\section*{The weighted weak charge}

\textbf{Student.} The weak charge of a nucleus with $Z$ protons and $N$ neutrons is a sum over nucleons,
\begin{equation}
Q_W=Zw-N,\qquad w=1-4\sin^2\theta_W,
\end{equation}
where $\theta_W$ is the weak mixing angle. Why should a parity-violating amplitude in dysprosium depend on where the nucleons sit?

\textbf{Lecturer.} Because each nucleon is weighted by the electron's transition density at its position, and that density varies across the nucleus. Put $\hbar=c=1$. We start from the tree-level contact interaction that does not involve the nuclear spin,
\begin{equation}
H_W=\frac{G_F}{2\sqrt2}\,\gamma_5\,[Zw\rho_p(r)-N\rho_n(r)],\qquad
\gamma_5=\begin{pmatrix}0&1\\1&0\end{pmatrix},
\end{equation}
in the Dirac representation. Here $G_F$ is the Fermi constant, and each density integrates to one. Our model nucleus is static and has spin zero. Its protons fill a uniform sphere of radius $R_p$, its neutrons one of radius $R_n$. With the fine-structure constant $\alpha$ and the electron mass $m$, define
\begin{equation}
\xi=Z\alpha<1,\qquad x=\frac{r}{R_p},\qquad \epsilon=\frac{R_n-R_p}{R_p},\qquad \mu=mR_p .
\end{equation}
The electron's potential energy is $-U$, where
\begin{equation}
U=\frac{\xi}{R_p}\,v(x),\qquad
v=\begin{cases}(3-x^2)/2,&x\le1,\\ 1/x,&x\ge1.\end{cases}
\end{equation}

\textbf{Student.} You have left out the other electrons, and you have not said which orbital you mean.

\textbf{Lecturer.} That takes two premises. Near the nucleus we drop the binding energy and the potential of the other electrons against $U$, so the energy is $E=m$ for every orbital. And we keep the $s_{1/2}$ and $p_{1/2}$ orbitals, whose Dirac spinors do not vanish at the origin. Write
\begin{equation}
\psi_\kappa=\begin{pmatrix}g\,\Omega_\kappa\\ if\,\Omega_{-\kappa}\end{pmatrix},\qquad
\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_\kappa=-\Omega_{-\kappa},
\end{equation}
with normalized spherical spinors $\Omega_\kappa$, and $\kappa=-1$ for $s_{1/2}$, $\kappa=+1$ for $p_{1/2}$. For $j=1/2$ we have $\Omega^\dagger\Omega=1/4\pi$, so for equal projections of the angular momentum $\psi_s^\dagger\gamma_5\psi_p=i(g_sf_p-f_sg_p)/4\pi$. Separate the shape of this density from its central value:
\begin{equation}\label{eq:F}
F(r)=\frac{g_sf_p-f_sg_p}{g_s(0)f_p(0)},\qquad q_{p,n}=\int\rho_{p,n}F\,d^3r .
\end{equation}
The matrix element becomes
\begin{equation}\label{eq:Qeff}
\langle s|H_W|p\rangle=\frac{iG_F\,g_s(0)f_p(0)}{8\sqrt2\,\pi}\,Q_{\rm eff},\qquad
Q_{\rm eff}=Zw\,q_p-Nq_n .
\end{equation}

\textbf{Student.} That is one pair of orbitals. An amplitude in a many-electron atom involves many pairs.

\textbf{Lecturer.} To first order in $G_F$ it is a linear combination of such one-electron matrix elements. With $E=m$, all pairs obey the same equations near the nucleus and share one $F$. The amplitude therefore factorizes,
\begin{equation}\label{eq:M}
\mathcal M=K\,Q_{\rm eff},
\end{equation}
and the electronic factor $K$ is a linear combination of the products $g_s(0)f_p(0)$. To compare isotopes we assume that the coefficients of this combination, energy denominators included, are the same for each. We also assume that the normalized orbitals far outside the nucleus are the same. What remains is to find $q_p$, $q_n$ and the dependence of $K$ on $R_p$. We work to order $\xi^2$ and to first order in $\epsilon$, in the limit $\mu/\xi\to0$.

\section*{First route: iterating the radial equations}

\textbf{Lecturer.} With $E=m$, and a prime for $d/dx$, the radial Dirac equations are
\begin{equation}\label{eq:radial}
\begin{aligned}
g_s'&=(2\mu+\xi v)f_s, & (x^2f_s)'&=-x^2\,\xi v\,g_s,\\
f_p'&=-\xi v\,g_p, & (x^2g_p)'&=x^2(2\mu+\xi v)f_p .
\end{aligned}
\end{equation}
Regularity requires $f_s(0)=g_p(0)=0$. Since $F$ does not depend on the normalization, take $g_s(0)=f_p(0)=1$. Now integrate outward repeatedly. Each pass adds one power of $\xi$ or $\mu$. Putting $g_s=f_p=1$ on the right of the second column gives, for $x\le1$,
\begin{equation}\label{eq:first}
f_s=-\xi b,\qquad g_p=\xi b+\frac{2\mu x}{3},\qquad
b=\frac1{x^2}\int_0^x t^2v(t)\,dt=\frac x2-\frac{x^3}{10}.
\end{equation}

\textbf{Student.} Then $-f_sg_p$ is positive and grows from the center. That would make $F$ larger than one.

\textbf{Lecturer.} That product is of second order, so you must also take $g_s$ and $f_p$ to second order. Insert \eqref{eq:first} in the first column of \eqref{eq:radial}:
\begin{equation}
\begin{aligned}
g_s&=1-\xi^2a-\mu\xi\Big(\frac{x^2}{2}-\frac{x^4}{20}\Big),\\
f_p&=1-\xi^2a-\mu\xi\Big(\frac{x^2}{2}-\frac{x^4}{12}\Big),\\
a&=\int_0^x v\,b\,dt=\frac{3x^2}{8}-\frac{x^4}{10}+\frac{x^6}{120}.
\end{aligned}
\end{equation}
The coefficient of $\xi^2$ in $F$ is $b^2-2a$, with $b^2=x^2/4-x^4/10+x^6/100$. Collecting the terms in $\mu\xi$ as well, we get
\begin{equation}\label{eq:Fpoly}
F=1-\xi^2\Big(\frac{x^2}{2}-\frac{x^4}{10}+\frac{x^6}{150}\Big)-\mu\xi\Big(\frac{2x^2}{3}-\frac{x^4}{15}\Big).
\end{equation}
Both brackets are positive for $0<x\le1$, so $F$ lies below one. The mean of $x^k$ over a uniform sphere of radius $\lambda R_p$ is $3\lambda^k/(k+3)$. The mean of $F$ is therefore
\begin{equation}\label{eq:qlam}
q(\lambda)=1-\xi^2\Big(\frac{3\lambda^2}{10}-\frac{3\lambda^4}{70}+\frac{\lambda^6}{450}\Big)-\mu\xi\Big(\frac{2\lambda^2}{5}-\frac{\lambda^4}{35}\Big).
\end{equation}
The protons have $\lambda=1$ and the neutrons $\lambda=1+\epsilon$.

\textbf{Student.} I object. For $\epsilon>0$ the skin lies outside the charge, where the potential is $\xi/r$. You are using the interior polynomial in the very region whose effect you want.

\textbf{Lecturer.} The true $F$ and the polynomial agree at $x=1$, and both have bounded slopes. Within the skin they differ at most by a term of order $\epsilon$. The skin holds a fraction of order $\epsilon$ of the neutrons, so the error in $q_n$ is at most of order $\epsilon^2$. We may thus write $q_n=q(1)+\epsilon\,dq/d\lambda$, with the derivative taken at $\lambda=1$. The value and the slope of the first bracket are
\begin{equation}
\frac3{10}-\frac3{70}+\frac1{450}=\frac{817}{3150},\qquad
\frac35-\frac6{35}+\frac1{75}=\frac{232}{525}.
\end{equation}
Those of the second bracket are $13/35$ and $24/35$. For $\mu/\xi\to0$ the second bracket drops out, and
\begin{equation}\label{eq:result}
\begin{aligned}
Q_{\rm eff}&=Z(1-4\sin^2\theta_W)\,q_p-Nq_n,\\
q_p&=1-\frac{817}{3150}(Z\alpha)^2,\\
q_n&=q_p-\frac{232}{525}(Z\alpha)^2\,\frac{R_n-R_p}{R_p}.
\end{aligned}
\end{equation}

\textbf{Student.} And now I divide the amplitudes of two isotopes, and $K$ cancels.

\textbf{Lecturer.} First extract its dependence on the charge radius. For $\mu=0$, equations \eqref{eq:radial} contain $R_p$ through $x$ alone, so the solution with $g_s(0)=1$ is the same function of $x$ for every isotope. Outside the nucleus, try $g_s$ and $f_s$ proportional to $x^\nu$. Then $\nu g_s=\xi f_s$ and $(\nu+2)f_s=-\xi g_s$, which gives
\begin{equation}
\nu(\nu+2)=-\xi^2,\qquad \nu=-1\pm\gamma,\qquad \gamma=\sqrt{1-\xi^2}.
\end{equation}
For $x\gg1$ the upper sign dominates, and the normalized orbital is proportional to $g_s(0)(r/R_p)^{\gamma-1}$. We assumed that this outer orbital is the same for all isotopes, so $g_s(0)\propto R_p^{\gamma-1}$. The pair $(f_p,-g_p)$ obeys the same equations as $(g_s,f_s)$, so $f_p(0)$ scales alike. Hence $K=K_0R_p^{2\gamma-2}$, where $K_0$ contains the many-electron problem and is common to the chain.

Next rewrite \eqref{eq:result}, to order $\xi^2$, as
\begin{equation}\label{eq:single}
Q_{\rm eff}=q_pQ_W\Big[1-\frac{232}{525}\,\xi^2\eta\,\epsilon\Big],\qquad
\eta=-\frac{N}{Q_W}=\frac{N}{N-Zw}.
\end{equation}
In the ratio for isotopes 1 and 2, both $K_0$ and $q_p$ cancel:
\begin{equation}\label{eq:ratio}
\frac{\mathcal M_2}{\mathcal M_1}=\Big(\frac{R_{p2}}{R_{p1}}\Big)^{2\gamma-2}\frac{Q_{W2}}{Q_{W1}}
\Big[1-\frac{232}{525}\,\xi^2(\eta_2\epsilon_2-\eta_1\epsilon_1)\Big].
\end{equation}
Besides the ratio of weak charges, a power of the ratio of charge radii and a difference of skins remain.

\section*{Second route: chirality and a sum rule}

\textbf{Student.} Your sign came from a competition between $b^2$ and $2a$. Can you get the result without that subtraction, and without the polynomial for $F$?

\textbf{Lecturer.} Yes. Keep the definitions \eqref{eq:F} to \eqref{eq:M} and work in three dimensions. Set $m=0$ from the start, and with it $E=0$. For the upper and lower two-spinors $\phi$ and $\zeta$ of the $s_{1/2}$ orbital, the Dirac equation reads
\begin{equation}\label{eq:pair}
\boldsymbol\sigma\cdot\mathbf p\,\zeta=U\phi,\qquad
\boldsymbol\sigma\cdot\mathbf p\,\phi=U\zeta,\qquad \mathbf p=-i\nabla .
\end{equation}
The matrix $\gamma_5$ exchanges $\phi$ and $\zeta$, which leaves these equations unchanged. It conserves angular momentum and reverses parity. The regular solution with given $j$, projection and parity is unique up to a factor, so $\psi_p\propto\gamma_5\psi_s$. Because $\gamma_5^2=1$, the transition density is proportional to the ordinary density $\psi_s^\dagger\psi_s$. If we normalize $\phi$ to a unit spinor $\phi_0$ at the origin, then
\begin{equation}
F=\phi^\dagger\phi+\zeta^\dagger\zeta .
\end{equation}
Here $\phi$ has orbital angular momentum $l=0$ and $\zeta$ has $l=1$. Both terms are isotropic, since $j=1/2$.

\textbf{Student.} You still need $\phi$ to second order to know that sum.

\textbf{Lecturer.} An identity removes that need. The chiral combination $\chi=\phi+\zeta$ obeys $\boldsymbol\sigma\cdot\mathbf p\,\chi=U\chi$. Multiply by $\boldsymbol\sigma\cdot\mathbf r$ and use the Pauli identity $(\boldsymbol\sigma\cdot\mathbf r)(\boldsymbol\sigma\cdot\mathbf p)=-ir\partial_r+i\boldsymbol\sigma\cdot\mathbf L$, with $\mathbf L=\mathbf r\times\mathbf p$. You obtain
\begin{equation}\label{eq:chi}
r\,\partial_r\chi=\boldsymbol\sigma\cdot\mathbf L\,\chi+iU\,\boldsymbol\sigma\cdot\mathbf r\,\chi .
\end{equation}
Multiply from the left by $\chi^\dagger$ and take twice the real part. The number $\chi^\dagger\boldsymbol\sigma\cdot\mathbf r\,\chi$ is real, so the potential drops out:
\begin{equation}
r\,\partial_r(\chi^\dagger\chi)=2\,\mathrm{Re}\,(\chi^\dagger\boldsymbol\sigma\cdot\mathbf L\,\chi).
\end{equation}
The eigenvalue of $\boldsymbol\sigma\cdot\mathbf L$ is $j(j+1)-l(l+1)-3/4$, which is $0$ on $\phi$ and $-2$ on $\zeta$. Average over directions. The cross terms between $l=0$ and $l=1$ vanish, and we are left with
\begin{equation}\label{eq:local}
r\,\frac{dF}{dr}=-4\,\zeta^\dagger\zeta .
\end{equation}

Now let $q(R)$ be the mean of $F$ over a nucleon distribution of radius $R$, and dilate that distribution while the potential stays fixed. Every nucleon moves by $dr=r\,dR/R$. With $\langle\cdots\rangle_R$ for the mean over the distribution, this gives the sum rule
\begin{equation}\label{eq:sum}
R\,\frac{dq}{dR}=-4\,\langle\zeta^\dagger\zeta\rangle_R,\qquad q(0)=1 .
\end{equation}
The right side cannot be positive. Spreading the neutrons cannot raise their weight, at any order in $\xi$, and that settles your question about the sign.

\textbf{Student.} But the potential has disappeared. Where does $(Z\alpha)^2$ come from?

\textbf{Lecturer.} From $\zeta$, which enters squared and is therefore needed to first order. Put $\phi=\phi_0$ in the first of equations \eqref{eq:pair} and try $\zeta=i\,\boldsymbol\sigma\cdot\mathbf D\,\phi_0$ with a real vector field $\mathbf D$. Then
\begin{equation}
\boldsymbol\sigma\cdot\mathbf p\,\zeta=(\nabla\cdot\mathbf D+i\,\boldsymbol\sigma\cdot\nabla\times\mathbf D)\,\phi_0=U\phi_0 .
\end{equation}
A curl-free field with $\nabla\cdot\mathbf D=U$ solves this, and $\zeta^\dagger\zeta=D^2$. The regular field is radial, and Gauss's theorem gives $4\pi r^2D$ as the integral of $U$ over the enclosed ball:
\begin{equation}\label{eq:D}
D=\xi\Big(\frac x2-\frac{x^3}{10}\Big)\quad(x\le1),\qquad
D=\xi\Big(\frac12-\frac1{10x^2}\Big)\quad(x\ge1).
\end{equation}
For a uniform sphere of radius $R=\lambda R_p$ with $\lambda\le1$,
\begin{equation}
\langle D^2\rangle_R=\xi^2\Big(\frac{3\lambda^2}{20}-\frac{3\lambda^4}{70}+\frac{\lambda^6}{300}\Big).
\end{equation}
Grow the sphere from a point to the proton radius. The sum rule gives
\begin{equation}
q_p=1-4\int_0^1\langle D^2\rangle_{\lambda R_p}\frac{d\lambda}{\lambda}
=1-4\xi^2\Big(\frac3{40}-\frac3{280}+\frac1{1800}\Big)=1-\frac{817}{3150}\,\xi^2 .
\end{equation}
Grow it further by $dR/R=\epsilon$. At $\lambda=1$ the mean square field is $58\xi^2/525$, so
\begin{equation}
q_n-q_p=-4\epsilon\,\langle D^2\rangle_{R_p}=-\frac{232}{525}\,\xi^2\epsilon .
\end{equation}
With \eqref{eq:Qeff} this is \eqref{eq:result} again, and no interior solution has been continued into the skin.

The weight $F$ is plotted against $x$ to order $\xi^2$, for $Z=66$ and $\mu=0$, once from integrating \eqref{eq:local} with both parts of \eqref{eq:D} and once from the polynomial \eqref{eq:Fpoly} continued beyond $x=1$. It falls from one at the center to 0.906 at $R_p$ and keeps falling, so a neutron in the skin counts for less than any nucleon inside. The curves coincide within the charge and separate visibly only well beyond the neutron radius $R_n$, marked at $x=1.03$ for the heaviest model nucleus of the next section.

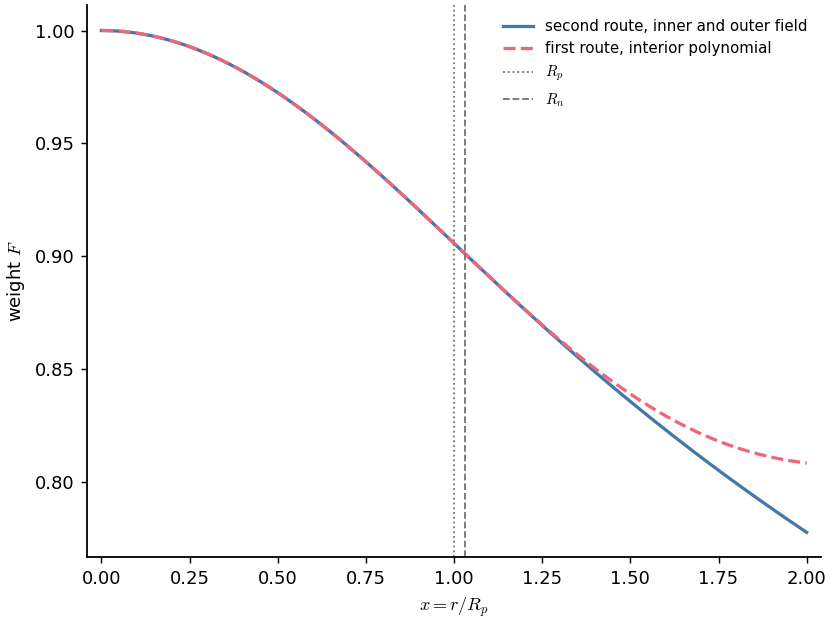

\textbf{Student.} For the isotope ratio you will have to borrow the scaling of $K$ from the first route.

\textbf{Lecturer.} It follows from \eqref{eq:chi}. That equation keeps its form when $r$ and $R_p$ are scaled together, so $F$ is a function of $x$ and $q_p$ is common to all isotopes. Outside the nucleus $rU=\xi$. Insert $\chi\propto r^{\gamma-1}(1+i\tau\,\boldsymbol\sigma\cdot\hat{\mathbf r})\phi_0$, treating $\gamma$ and $\tau$ as unknown. The parts with $l=0$ and $l=1$ give $\gamma-1=-\xi\tau$ and $(\gamma+1)\tau=\xi$, so $\gamma^2=1-\xi^2$. The positive root dominates far out, where $F\propto(r/R_p)^{2\gamma-2}$. There the density $g_s(0)f_p(0)F$ is independent of the isotope by assumption, so $K\propto R_p^{2\gamma-2}$.

Next differentiate $\ln|Q_{\rm eff}|$ with respect to $\epsilon$ at $\epsilon=0$, where $Q_{\rm eff}=q_pQ_W$. By the sum rule the derivative is $4N\langle\zeta^\dagger\zeta\rangle_{R_p}/(q_pQ_W)$. To first order in $\epsilon$, with $\eta=-N/Q_W$,
\begin{equation}\label{eq:log}
\begin{aligned}
\ln|\mathcal M|&=\text{const}+(2\gamma-2)\ln R_p+\ln|Q_W|-S\eta\epsilon,\\
S&=\frac{4\langle\zeta^\dagger\zeta\rangle_{R_p}}{q_p}.
\end{aligned}
\end{equation}
The constant is common to the chain and cancels in the difference for two isotopes. To order $\xi^2$ we have $S=232\xi^2/525$, and exponentiating the difference gives \eqref{eq:ratio}.

\section*{The dysprosium chain}

\textbf{Student.} You call the remainder a difference of skins, but the two skins carry different factors $\eta$. A relative skin $\epsilon$ common to both isotopes would survive.

\textbf{Lecturer.} A common relative skin, $\epsilon_1=\epsilon_2$, survives in proportion to $w$. From the definition of $\eta$,
\begin{equation}\label{eq:split}
\eta_2\epsilon_2-\eta_1\epsilon_1=\eta_2(\epsilon_2-\epsilon_1)-\frac{Zw\,(N_2-N_1)}{Q_{W1}Q_{W2}}\,\epsilon_1 .
\end{equation}
For $w=0$ the right side is just $\epsilon_2-\epsilon_1$.

To see the sizes, take $Z=66$ and the even mass numbers $A$ from 156 to 164. Assume $R_p=r_0A^{1/3}$ with $r_0=1.2$ fm, a skin $R_n-R_p=t_0(N-Z)/A$ with $t_0=1.0$ fm, and $\sin^2\theta_W=0.24$. These three parameters are assumed, so the numbers belong to the model spheres and are not data on real dysprosium nuclei. We have $\xi=0.4816$, $\gamma=0.8764$, $q_p=0.9398$ and $q_n=q_p-0.1025\,\epsilon$.

Take the lightest isotope as isotope 1. Write the radius factor in \eqref{eq:ratio} as $1+\delta_R$ and the square bracket as $1+\delta_s$. Then:

\begin{center}
\begin{tabular}{ccccccc}
$A$ & $R_p$ (fm) & $\epsilon$ (\%) & $Q_W$ & $Q_{\rm eff}$ & $\delta_R$ (\%) & $\delta_s$ (\%)\\ \hline
156 & 6.460 & 2.38 & $-87.36$ & $-81.88$ & 0 & 0\\
158 & 6.487 & 2.54 & $-89.36$ & $-83.74$ & $-0.105$ & $-0.016$\\
160 & 6.515 & 2.69 & $-91.36$ & $-85.60$ & $-0.208$ & $-0.032$\\
162 & 6.542 & 2.83 & $-93.36$ & $-87.46$ & $-0.311$ & $-0.047$\\
164 & 6.568 & 2.97 & $-95.36$ & $-89.32$ & $-0.411$ & $-0.061$
\end{tabular}
\end{center}

By \eqref{eq:single} the skin lowers the magnitude of the amplitude by 0.252\% in the lightest isotope and by 0.313\% in the heaviest. Their ratio retains the difference, which is smaller than either. For this pair the second term of \eqref{eq:split} has 1.0\% of the magnitude of the first. The radius correction $\delta_R$ is larger in magnitude than $\delta_s$, so cancelling $K$ outright would make a larger error than omitting the skin.

\textbf{Student.} If the skin term is that small, why keep it?

\textbf{Lecturer.} Compare it with the signal. Differentiating the weak charges gives
\begin{equation}
\frac{\partial\ln(Q_{W2}/Q_{W1})}{\partial\sin^2\theta_W}=-\frac{4Z(N_2-N_1)}{Q_{W1}Q_{W2}},
\end{equation}
which is $-0.254$ for the end members of the chain. An analysis that omitted $\delta_s$ would, to first order, overestimate $\sin^2\theta_W$ by 0.0024. Conversely, suppose the skin may contribute an error of 0.001 to $\sin^2\theta_W$. With the lighter isotope held fixed, the difference between the two values of $R_n-R_p$ must then be known to 0.016 fm.

\section*{What each route assumes}

\textbf{Student.} The routes agree, but they began from the same model. What does their agreement leave untested?

\textbf{Lecturer.} The shared premises. Both use the contact interaction to first order in $G_F$, a static spherical nucleus of spin zero, $s_{1/2}$ and $p_{1/2}$ orbitals, and a common energy near the nucleus. These give the factorization \eqref{eq:M}. Both also take the outer orbitals and the many-electron coefficients to be independent of the isotope, which makes $K_0$ cancel. If an amplitude is proportional to the inverse of one energy interval, and that interval differs between the isotopes, the inverse ratio of the intervals multiplies \eqref{eq:ratio}.

\textbf{Student.} What does the first route add to those premises?

\textbf{Lecturer.} It expands the four radial functions to second order in $\xi$ and $\mu$. It uses the uniform charge from the first integration onward, and it continues an interior polynomial into the skin, which we justified to first order in $\epsilon$. Up to \eqref{eq:qlam} it needs no symmetry between the two orbitals, so it can keep the mass. From that equation, the mass term increases the magnitude of $q_n-q_p$ by the fraction
\begin{equation}
\frac{(24/35)\,\mu\xi}{(232/525)\,\xi^2}=\frac{45}{29}\,\frac{\mu}{\xi},
\end{equation}
which is 5.5\% for the heaviest model nucleus, where $\mu=0.0170$. The ratio formula \eqref{eq:ratio} has $\mu=0$ as a premise, since with the mass retained $q_p$ depends on $R_p$ and the scaling argument for $K$ changes.

\textbf{Student.} And the second route?

\textbf{Lecturer.} It needs $m=0$ at its first step, because a mass term spoils the symmetry of \eqref{eq:pair} under exchange of $\phi$ and $\zeta$. In return, \eqref{eq:local} holds for any real central potential that is finite at the origin, at all orders in $\xi$. The sum rule \eqref{eq:sum} holds for any spherical distribution that changes by dilation. Equation \eqref{eq:log} then requires the neutron density to be a dilated copy of the proton density, and the proton densities of the isotopes to be dilated copies of one another. Uniform spheres and the expansion in $\xi$ enter when we evaluate $\zeta$. A skin that changes the shape of the surface is not a dilation, and its $q_n$ must be taken from \eqref{eq:F}.

The second route also lets us test the linearization in $\epsilon$. Integrate \eqref{eq:sum} from $R_p$ to $R_n$, using both parts of \eqref{eq:D}. For the heaviest model nucleus the resulting $q_p-q_n$ exceeds the linear value by 0.49\%.

\textbf{Student.} Both routes stop at $\xi^2$, and here $\xi^2=0.232$. What does the next order do?

\textbf{Lecturer.} Combine them, with $\mu=0$. One more pass through \eqref{eq:radial} gives
\begin{equation}
f_s=-\xi b+\xi^3h,\qquad h=\frac1{x^2}\int_0^x t^2v\,a\,dt .
\end{equation}
With $g_s(0)=1$ we have $\zeta^\dagger\zeta=f_s^2$, so the slope in the sum rule is
\begin{equation}
4\langle\zeta^\dagger\zeta\rangle_{R_p}=\frac{232}{525}\,\xi^2-8\langle bh\rangle_{R_p}\,\xi^4+O(\xi^6),
\end{equation}
and the polynomial integral gives $8\langle bh\rangle_{R_p}=0.1151$. The new term lowers $q_p-q_n$ by 6.04\% of its leading value. The isotope ratio, however, contains $S$ of \eqref{eq:log}, in which the slope is divided by $q_p$. At the same order that division raises $S$ by 6.02\%. For uniform spheres and $\mu=0$ the two terms of order $\xi^4$ nearly cancel, and together they change the coefficient of the differential skin in \eqref{eq:ratio} by $-0.025$\%.